Dear colleague,

Five records of free precession fix the gyromagnetic ratio and the damping of the magnetic film described below. They do so equally well whether you use the equation of Gilbert or that of Landau and Lifshitz, because the two equations describe one motion with differently defined constants.

## The film and the records

The film is a model of an insulating garnet layer, and no number below is claimed for a real material. I treat it as one uniform magnetisation of fixed magnitude $M_s$ and direction $\mathbf m$, with $|\mathbf m|=1$. The $z$ axis is the film normal, and the applied field $B$, in tesla, points along $+z$. The energy density and the effective field are

$$
e=-M_sBm_z+\tfrac12M_sB_d\,m_z^2,\qquad
\mathbf B_e=-\frac1{M_s}\frac{\partial e}{\partial\mathbf m}=(B-B_dm_z)\,\hat{\mathbf z}.
$$

The constant $B_d$ combines the shape anisotropy with any uniaxial anisotropy about the normal. I take $B>B_d>0$, so that the energy is lowest at $\mathbf m=\hat{\mathbf z}$. There is no thermal noise and no torque from a current. The motion obeys the Gilbert equation

$$
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_e+\alpha\,\mathbf m\times\dot{\mathbf m},\tag{1}
$$

with positive constants $\gamma$ and $\alpha$ that do not depend on the field.

You tilt the magnetisation slightly, release it and record the transverse component $m_+=m_x+im_y$. I take the detected signal to be $m_+(t)\,e^{-\Gamma_0t}$, where $\Gamma_0$ is an additional decay rate that lies outside Eq. (1) and is the same at every field. Each record yields a frequency $f=\omega/2\pi$ and a decay rate $r$ of the signal amplitude. The following values are made up for this exercise and rounded as data are.

| $B$ (mT) | $f$ (GHz) | $r$ (μs⁻¹) |
|---|---|---|
| 300.0 | 3.476 | 3.98 |
| 400.0 | 6.273 | 5.73 |
| 500.0 | 9.080 | 7.81 |
| 600.0 | 11.883 | 9.81 |
| 700.0 | 14.681 | 11.58 |

All errors are independent and have zero mean. Their standard deviations are $\sigma_B$ = 0.1 mT, $\sigma_f$ = 1 MHz and $\sigma_r$ = 0.10 μs⁻¹, and I write $\sigma_\omega=2\pi\sigma_f$. The problem is to find $\gamma$, $\alpha$, $B_d$ and $\Gamma_0$, together with the two Landau–Lifshitz constants, and to give each an error.

## The two equations are equivalent

The scalar product of Eq. (1) with $\mathbf m$ gives $\mathbf m\cdot\dot{\mathbf m}=0$, so the length of $\mathbf m$ is conserved and $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$. The vector product of $\mathbf m$ with Eq. (1) is therefore

$$
\mathbf m\times\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf m\times\mathbf B_e)-\alpha\,\dot{\mathbf m}.
$$

Insert this in the last term of Eq. (1), collect the terms in $\dot{\mathbf m}$ and divide by $1+\alpha^2$. The result is the Landau–Lifshitz equation

$$
\dot{\mathbf m}=-\gamma_L\,\mathbf m\times\mathbf B_e-\lambda\,\mathbf m\times(\mathbf m\times\mathbf B_e),\tag{2}
$$

with the precession and damping constants

$$
\gamma_L=\frac{\gamma}{1+\alpha^2},\qquad \lambda=\frac{\alpha\gamma}{1+\alpha^2}.\tag{3}
$$

In this convention, written for the unit vector, $\lambda$ has the same unit as $\gamma$.

For the converse, read Eq. (1) as a linear system for $\dot{\mathbf m}$. Its operator $\mathbf v\mapsto\mathbf v-\alpha\,\mathbf m\times\mathbf v$ has the eigenvalues $1$ and $1\pm i\alpha$, hence the nonzero determinant $1+\alpha^2$. The system thus has one solution, and Eq. (2) is that solution, so every trajectory of Eq. (2) also obeys Eq. (1). Equations (3) invert to

$$
\alpha=\frac{\lambda}{\gamma_L},\qquad \gamma=\gamma_L+\frac{\lambda^2}{\gamma_L}.\tag{4}
$$

Neither the form of $\mathbf B_e$ nor a small angle entered this argument. With constant coefficients, no record of $\mathbf m(t)$ can therefore favour one equation over the other.

## What a record measures

Let $\theta$ be the angle between $\mathbf m$ and the normal. For our effective field, the components of Eq. (2) are

$$
\dot m_+=(i\gamma_L-\lambda\cos\theta)(B-B_d\cos\theta)\,m_+,\qquad
\dot m_z=\lambda(B-B_d\cos\theta)\sin^2\theta.\tag{5}
$$

To first order in $\theta$, and with $b=B-B_d$, the solution is $m_+\propto e^{i\omega t-\Gamma t}$. This is a circular precession, anticlockwise as seen from $+z$, with

$$
\omega=\gamma_Lb,\qquad \Gamma=\lambda b=\gamma b\,\frac{\alpha}{1+\alpha^2},\qquad \frac{\Gamma}{\omega}=\alpha.\tag{6}
$$

At fixed $\gamma$ and $b$ the relaxation rate has a maximum, since

$$
\frac{\gamma b}{2}-\Gamma=\frac{\gamma b}{2}\,\frac{(1-\alpha)^2}{1+\alpha^2}\ge0.
$$

The rate peaks at $\alpha=1$, where $\Gamma=\omega=\gamma b/2$. Beyond that point the amplitude lost per turn keeps growing with $\alpha$, but the turns slow down enough for the loss per unit time to fall.

Adding the rate $\Gamma_0$ gives two straight lines for your columns:

$$
\omega=\gamma_L(B-B_d),\qquad r=\Gamma_0+\lambda(B-B_d).\tag{7}
$$

Their slopes against the applied field are the two Landau–Lifshitz constants, and Gilbert's constants follow through Eq. (4).

## The inversion

The points of each line have equal errors, so I use least squares with equal weights. Let a bar denote the mean over the $n=5$ records, and define

$$
S=\sum_i(B_i-\bar B)^2,\qquad w_i=\frac{B_i-\bar B}{S}.
$$

These coefficients satisfy $\sum w_i=0$, $\sum w_iB_i=1$ and $\sum w_i^2=1/S$. Each fitted line passes through the mean of its points, so the estimates are

$$
\gamma_L=\sum_iw_i\omega_i,\qquad \lambda=\sum_iw_ir_i,\qquad
B_d=\bar B-\bar b,\qquad \Gamma_0=\bar r-\alpha\bar\omega,\tag{8}
$$

where $\bar b=\bar\omega/\gamma_L$.

Your fields give $S$ = 0.100 T². The slopes are $\gamma_L/2\pi$ = 28.020 GHz/T and $\lambda$ = 19.28 μs⁻¹ T⁻¹, and their ratio $\lambda/\gamma_L$ is $\alpha$ = 1.10 × 10⁻⁴. The intercepts give $B_d$ = 176.0 mT and $\Gamma_0$ = 1.54 μs⁻¹. The lowest applied field exceeds this $B_d$, as the model requires.

A single record does not separate $\alpha$ from $\Gamma_0$, because Eq. (7) gives $r/\omega=\alpha+\Gamma_0/\omega$. That ratio is 1.82 × 10⁻⁴ at the lowest field and 1.26 × 10⁻⁴ at the highest, and both values overestimate $\alpha$.

## How the errors carry through

I work to first order in the errors. Let $\delta\omega_i$ and $\delta r_i$ be the reading errors, and let $\delta B_i$ be the true field minus the listed one. Record $i$ then departs from the two lines by $\delta\omega_i+\gamma_L\delta B_i$ and by $\delta r_i+\lambda\,\delta B_i$. Equation (8) turns these departures into

$$
\delta\gamma_L=\sum_iw_i(\delta\omega_i+\gamma_L\delta B_i),\qquad
\delta\lambda=\sum_iw_i(\delta r_i+\lambda\,\delta B_i).
$$

Squaring and averaging gives the variances and the covariance

$$
\sigma_{\gamma_L}^2=\frac{\sigma_\omega^2+\gamma_L^2\sigma_B^2}{S},\qquad
\sigma_\lambda^2=\frac{\sigma_r^2+\lambda^2\sigma_B^2}{S},\qquad
\operatorname{cov}(\gamma_L,\lambda)=\frac{\gamma_L\lambda\,\sigma_B^2}{S}.\tag{9}
$$

The covariance arises because one field error moves both readings of a record. Differentiating Eq. (4) keeps this correlation:

$$
\delta\alpha=\frac{\delta\lambda-\alpha\,\delta\gamma_L}{\gamma_L}
=\frac1{\gamma_L}\sum_iw_i(\delta r_i-\alpha\,\delta\omega_i),
$$

$$
\delta\gamma=(1-\alpha^2)\,\delta\gamma_L+2\alpha\,\delta\lambda
=\sum_iw_i\left[(1-\alpha^2)\,\delta\omega_i+2\alpha\,\delta r_i+\gamma\,\delta B_i\right].
$$

The field errors cancel from $\delta\alpha$, since $\lambda=\alpha\gamma_L$. The variances of Gilbert's constants are

$$
\sigma_\alpha^2=\frac{\sigma_r^2+\alpha^2\sigma_\omega^2}{\gamma_L^2S},\qquad
\sigma_\gamma^2=\frac{(1-\alpha^2)^2\sigma_\omega^2+4\alpha^2\sigma_r^2+\gamma^2\sigma_B^2}{S}.\tag{10}
$$

For the intercepts, put $u_i=1/n-\bar b\,w_i$. Differentiating the last two members of Eq. (8) gives

$$
\delta B_d=-\frac1{\gamma_L}\sum_iu_i(\delta\omega_i+\gamma_L\delta B_i),\qquad
\delta\Gamma_0=\sum_iu_i(\delta r_i-\alpha\,\delta\omega_i).
$$

Because $\sum w_i=0$, the sum of the $u_i^2$ is $L^2=1/n+\bar b^2/S$, and therefore

$$
\sigma_{B_d}=L\sqrt{\sigma_B^2+\sigma_\omega^2/\gamma_L^2},\qquad
\sigma_{\Gamma_0}=L\sqrt{\sigma_r^2+\alpha^2\sigma_\omega^2}.\tag{11}
$$

The factor $L$ contains the extrapolation from the mean field to $b=0$ and here equals 1.12. Equations (8) to (11) give the solution:

| Quantity | Estimate | Standard deviation |
|---|---|---|
| $\gamma_L/2\pi$ (GHz/T) | 28.020 | 0.009 |
| $\lambda$ (μs⁻¹ T⁻¹) | 19.28 | 0.32 |
| $\gamma/2\pi$ (GHz/T) | 28.020 | 0.009 |
| $10^4\,\alpha$ | 1.095 | 0.018 |
| $B_d$ (mT) | 176.00 | 0.12 |
| $\Gamma_0$ (μs⁻¹) | 1.54 | 0.11 |

To check the fits, divide each line's sum of squared residuals by the variance of one of its points, which is the numerator of the corresponding variance in Eq. (9). This gives $\chi^2$ = 2.8 for the frequencies and 3.2 for the rates, against an expected value of $n-2=3$ for each.

The field errors supply 89 percent of the variance of $\gamma$. In the variance of $\alpha$, the frequency term is 4.7 × 10⁻⁵ times the rate term. A more precise field setting would thus improve $\gamma$, whereas $\alpha$ needs more precise rates or a wider range of fields. Five fields with equal steps $\Delta$ have $S=10\Delta^2$. At unchanged reading errors, lowering $\sigma_\alpha/\alpha$ from its present 1.6 percent to 1 percent takes a step of 164 mT.

## What the equivalence means for these data

By Eq. (3), the two precession constants differ by the fraction $(\gamma-\gamma_L)/\gamma_L=\alpha^2$, here 1.2 × 10⁻⁸. The relative error of $\gamma_L$ is 3.4 × 10⁻⁴, more than ten thousand times larger, and the two entries in the table agree to the digits shown. At the same relative precision, the difference would reach one standard deviation at $\alpha=\sqrt{\sigma_{\gamma_L}/\gamma_L}$ = 0.018. Above that damping, calling the frequency slope $\gamma$ would be a larger mistake than its statistical error.

The maximum at $\alpha=1$ makes an inversion without the frequencies ambiguous. Suppose you knew $\gamma$ independently and measured the slope of the rates alone, obtaining $q=\lambda/\gamma$. Equation (3) then becomes $q\alpha^2-\alpha+q=0$, which for $0<q<1/2$ has the two roots

$$
\alpha_\pm=\frac{1\pm\sqrt{1-4q^2}}{2q},\qquad \alpha_+\alpha_-=1.
$$

Your rates would admit both 1.10 × 10⁻⁴ and 9130. The larger root predicts a precession frequency $\alpha_-^2$ times that of the smaller, or 109 Hz at the middle field. The listed 9.080 GHz excludes it.

The ratios $\gamma_L/\gamma$ and $\lambda/\gamma$ of Eq. (3), which are $\omega$ and $\Gamma$ in units of $\gamma b$, are plotted against $\alpha$ on logarithmic axes. The relaxation curve is symmetric about its maximum at $\alpha=1$ and meets your value $q$ = 1.10 × 10⁻⁴ twice, at $\alpha_-$ and $\alpha_+$. The precession curve only falls, from nearly 1 at $\alpha_-$ to 1.2 × 10⁻⁸ at $\alpha_+$, so the frequency tells the two roots apart.

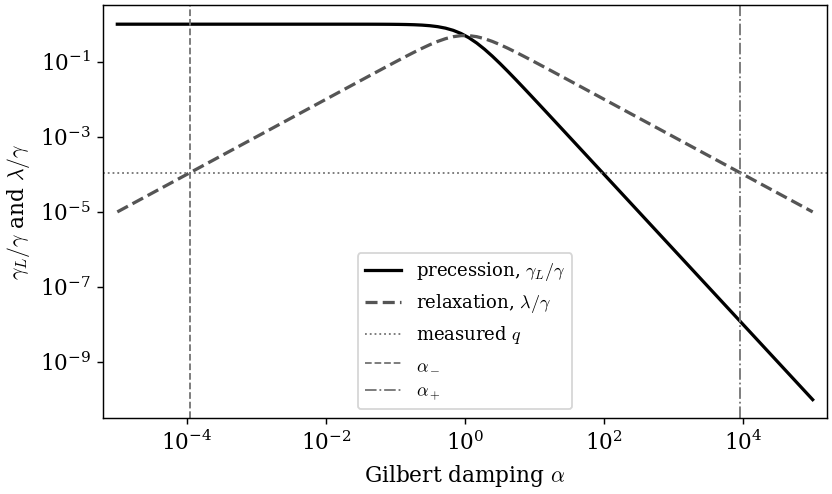

This route also amplifies errors near the maximum. Logarithmic differentiation of $q=\alpha/(1+\alpha^2)$ gives

$$
\frac{\delta\alpha}{\alpha}=\frac{1+\alpha^2}{1-\alpha^2}\,\frac{\delta q}{q},
$$

whose factor diverges at $\alpha=1$. The ratio of slopes in Eq. (4) is single-valued, and its error in Eq. (10) stays finite there.

## Errors common to all records

**Field calibration.** Suppose the true field is $(1+\varepsilon)B+B_0$, with a scale error $\varepsilon$ and an offset $B_0$. Both lines in Eq. (7) remain straight, and both slopes acquire the factor $1+\varepsilon$. The inferred $\gamma_L$, $\lambda$ and $\gamma$ carry that factor, and the inferred anisotropy field is $(B_d-B_0)/(1+\varepsilon)$. The inferred $\alpha$ and $\Gamma_0$ are unchanged.

**Cone angle.** I assume an initial tilt $\theta_0$ = 0.01 rad. By Eq. (5), $m_z$ increases, so $\theta$ stays below $\theta_0$ after release. The instantaneous angular frequency exceeds that of Eq. (6) by $\gamma_LB_d(1-\cos\theta)$, which is at most 0.25 MHz in $f$. The instantaneous decay rate shifts by $\lambda(1-\cos\theta)[B_d(1+\cos\theta)-B]$. Since $B>B_d$, the magnitude of this shift is below $\lambda B(1-\cos\theta_0)$, or 6.7 × 10⁻⁴ μs⁻¹ at the highest field. For the assumed tilt, both shifts are smaller than the reading errors.

**Additional decay.** Suppose the rate outside Eq. (1) were $\Gamma_0+\kappa b$, with a constant $\kappa$. The second line would remain straight, with slope $\lambda+\kappa$, and the inferred damping would be $\alpha+\kappa/\gamma_L$. The residuals would not reveal the change. The result $10^4\,\alpha$ = 1.095 ± 0.018 is therefore the Gilbert damping of the model film under the premise $\kappa=0$.

Yours,

Your colleague in theory